# Nucleation barrier for electrodeposited gallium droplets: why $1/\eta^2$, and what does the slope tell me?

**Question.** I am working through an exercise on liquid gallium droplets deposited on graphene, a carbon sheet used here as the electrode. The reaction is $\mathrm{Ga^{3+}+3e^-\to Ga(l)}$ at 330 K. The made-up nucleation rates are 2.0 × 10⁵ cm⁻² s⁻¹ at an overpotential of magnitude 0.115 V and 1.2 × 10⁷ cm⁻² s⁻¹ at 0.120 V. For the model droplet I assume an interfacial tension against the electrolyte of 0.5 J/m² and a volume per atom of 0.02 nm³.

One formula makes $\ln J$ linear in $1/\eta^2$, another in $1/|\eta|$. Where do they come from? Can I get the size of the critical nucleus and its contact angle from my two rates?

---

**Answer.** The power of $\eta$ comes from geometry: a cap pays for surface, a flat disc pays for edge. The six problems below build both laws and then use your rates.

**Conventions and premises.** The overpotential is $\eta=E-E_{\rm eq}$, where $E_{\rm eq}$ belongs to bulk metal with a flat surface, so deposition has $\eta<0$. $\Delta G$ is the reversible work of forming a nucleus at fixed temperature, pressure, electrolyte composition and electrode potential. The metal is incompressible. Interfacial and edge energies do not depend on $\eta$ or on the size of the nucleus. Gravity and the line energy of the droplet's rim are left out.

## Problem 1: the driving force

*How much work is gained per atom when ions of charge $ze$ become bulk metal at overpotential $\eta$?*

**Solution.** At $E_{\rm eq}$ the bulk reaction is balanced:

$$\tilde\mu_{\rm ion}+z\tilde\mu_{e}=\mu_{\rm metal}.$$

Shifting the electrode potential by $\eta$, with the electrolyte unchanged, shifts the electrochemical potential of an electron in the electrode by $-e\eta$. The left side then exceeds the right by

$$\Delta\mu=-ze\eta=ze|\eta| .$$

This is the supersaturation. Moving $n$ atoms into bulk metal contributes $-n\,ze|\eta|$ to $\Delta G$.

## Problem 2: volume and surface cost of a cap

*A droplet is a spherical cap with radius of curvature $R$ and contact angle $\theta$, measured through the metal. Find its volume and its surface energy.*

**Solution.** Write $c=\cos\theta$. Slicing the sphere parallel to the substrate gives

$$V=\int_{Rc}^{R}\pi(R^2-x^2)\,dx=\frac{\pi R^3}{3}(2+c)(1-c)^2=\frac{4\pi R^3}{3}\,\Phi(\theta),$$

$$\Phi(\theta)=\frac{(2+\cos\theta)(1-\cos\theta)^2}{4}.$$

The curved area is $2\pi R^2(1-c)$ and the base area is $\pi R^2(1-c^2)$. Under the base, substrate–electrolyte interface (energy $\gamma_{se}$ per area) is replaced by substrate–metal interface ($\gamma_{sm}$). Young's law for a partially wetting droplet, $0<\theta<\pi$, reads $\gamma_{se}-\gamma_{sm}=\gamma c$, where $\gamma$ belongs to the metal–electrolyte interface. Hence

$$G_{\rm surf}=\gamma\pi R^2\left[2(1-c)-c(1-c^2)\right]=\gamma\pi R^2(1-c)^2(2+c)=4\pi R^2\gamma\,\Phi(\theta).$$

Volume and surface cost carry the same factor $\Phi$. Since $d\Phi/d\theta=\tfrac34\sin^3\theta$, this factor rises steadily from 0 at $\theta=0$ to 1 at $\theta=\pi$.

## Problem 3: the barrier for a cap

*Let the cap grow at its Young angle, with volume $v$ per atom. Find the critical radius, the barrier and the number of atoms at the top.*

**Solution.** The cap holds $n=V/v$ atoms, so

$$\Delta G(R)=\Phi\left[4\pi R^2\gamma-\frac{4\pi R^3}{3v}\,ze|\eta|\right].$$

Setting the derivative to zero for $R>0$ gives

$$R^*=\frac{2\gamma v}{ze|\eta|}.$$

The second derivative there is $-8\pi\gamma\Phi<0$, so this is a maximum along the growth path. Inserting $R^*$,

$$\boxed{\Delta G^*=\frac{16\pi\gamma^3v^2\,\Phi(\theta)}{3(ze\eta)^2}}$$

and

$$n^*=\frac{4\pi R^{*3}\Phi}{3v}=\frac{32\pi\gamma^3v^2\Phi}{3(ze|\eta|)^3}=\frac{2\,\Delta G^*}{ze|\eta|}.$$

The contact angle lowers the barrier and the atom count by the same factor, and leaves $R^*$ unchanged.

## Problem 4: the barrier for a disc

*Now take a circular disc one atomic layer high, growing on a crystal face of the same metal. Each atom covers an area $s$, and the edge costs $\varepsilon$ per length. Repeat the calculation.*

**Solution.** The disc covers as much of the old face as it exposes of the new, identical one. The face energy therefore cancels, and the edge remains:

$$\Delta G(r)=2\pi r\varepsilon-\frac{\pi r^2}{s}\,ze|\eta| .$$

The maximum lies at $r^*=s\varepsilon/(ze|\eta|)$, which gives

$$\boxed{\Delta G^*=\frac{\pi s\varepsilon^2}{ze|\eta|}},\qquad n^*=\frac{\pi r^{*2}}{s}=\frac{\Delta G^*}{ze|\eta|}.$$

Compared with the cap, one power of $|\eta|$ is gone from the barrier, and so is the factor 2 in $n^*$.

## Problem 5: from barrier to rate

*Let $J=A\exp(-\Delta G^*/k_BT)$, with $A$ independent of $\eta$. Which plots are straight, and what does the local slope measure?*

**Solution.** For caps,

$$\ln J=\ln A-\frac{B_3}{\eta^2},\qquad B_3=\frac{16\pi\gamma^3v^2\Phi}{3z^2e^2k_BT}.$$

For discs,

$$\ln J=\ln A-\frac{B_2}{|\eta|},\qquad B_2=\frac{\pi s\varepsilon^2}{ze\,k_BT}.$$

Differentiating either line at fixed temperature and using its own $n^*$ gives the same relation:

$$\frac{d\ln J}{d|\eta|}=\frac{ze\,n^*}{k_BT}.$$

The slope against $|\eta|$ thus counts the atoms in the critical nucleus. No value of $\gamma$, $v$ or $\theta$ is needed for that.

## Problem 6: your gallium droplets on graphene

*Use the two rates to find (a) the critical size and barrier at the larger overpotential, (b) the contact angle, and (c) what the disc law would have made of the same data.*

**Solution.** Call the two magnitudes $\eta_1<\eta_2$. The deposit is a liquid droplet, so the cap law is the model, with $z=3$.

**(a) Size and barrier.** Two points fix the line:

$$B_3=\frac{\ln(J_2/J_1)}{1/\eta_1^2-1/\eta_2^2},$$

which is 0.664 V². At $\eta_2$ the barrier is

$$\Delta G^*=\frac{k_BT\,B_3}{\eta_2^2},$$

or 1.31 eV, equal to 46.1 $k_BT$. The critical nucleus holds

$$n^*=\frac{2k_BT\,B_3}{ze\,\eta_2^3},$$

or 7.28 atoms. Using a continuum droplet at this size is part of the model's premises.

**(b) Contact angle.** Here your assumed $\gamma$ and $v$ enter. Solving the expression for $B_3$ for the shape factor,

$$\Phi=\frac{3z^2e^2k_BT\,B_3}{16\pi\gamma^3v^2},$$

which gives 0.834. Because $\Phi$ rises steadily with $\theta$, one angle fits: 119°. The critical radius of curvature is 0.347 nm.

The angle belongs to the model, since $\Phi\propto\gamma^{-3}$ at a fixed slope. With the same $v$, a tension of 0.471 J/m² would already require $\Phi=1$. Below that value no contact angle reproduces your two rates. The atom count in (a) does not change with $\gamma$.

**(c) The disc law on the same data.** Two points also fit a line in $1/|\eta|$, with

$$B_2=\frac{\ln(J_2/J_1)}{1/\eta_1-1/\eta_2}.$$

At $\eta_2$, the ratios of the disc results to the cap results are

$$\frac{n^*_{\rm disc}}{n^*_{\rm cap}}=\frac12\left(1+\frac{\eta_2}{\eta_1}\right),\qquad \frac{\Delta G^*_{\rm disc}}{\Delta G^*_{\rm cap}}=1+\frac{\eta_2}{\eta_1}.$$

| At $\eta_2$ | Cap law | Disc law |
|---|---|---|
| Atoms in critical nucleus | 7.28 | 7.44 |
| Barrier in $k_BT$ | 46.1 | 94.2 |

The atom counts differ by 2.2 percent, while the disc barrier is more than twice the cap barrier. So your two rates fix the critical size nearly independently of the shape, but the barrier follows from them once the shape is chosen. For your liquid droplets that choice is the cap, and the plot to draw is $\ln J$ against $1/\eta^2$.

The work of formation $\Delta G$, in units of $k_BT$, is plotted against the number of atoms $n$ for the cap and the disc fitted to your two rates, with $|\eta|$ held at 0.120 V and the temperature at 330 K. The two maxima lie at nearly the same $n$, but the disc's is more than twice as high.

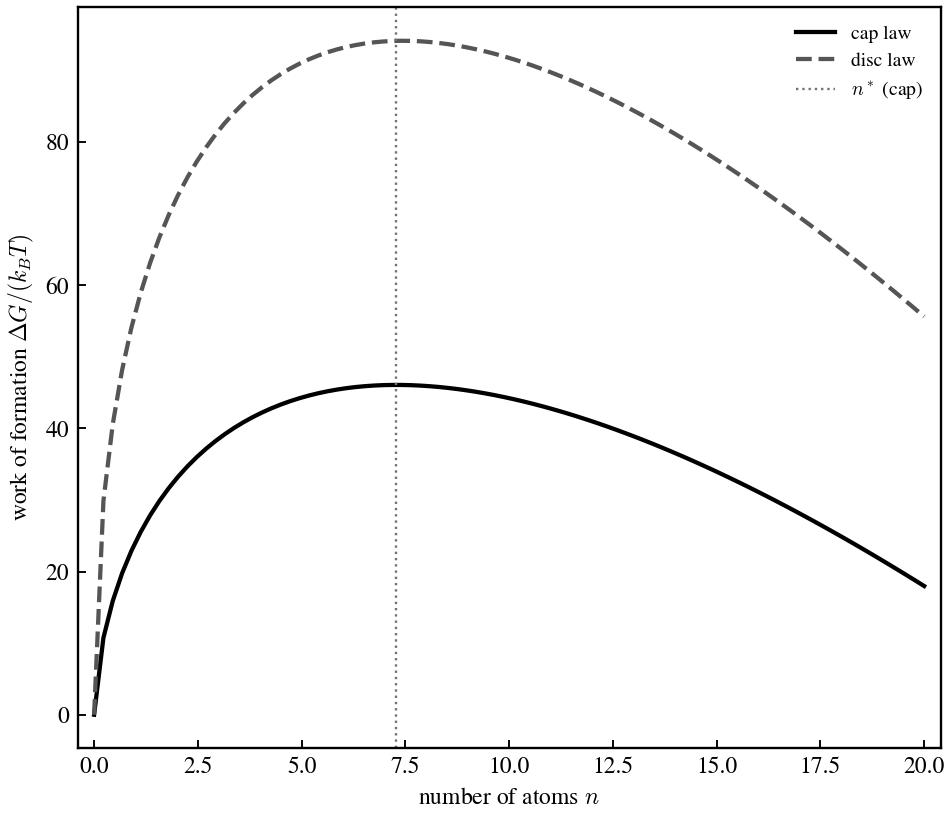

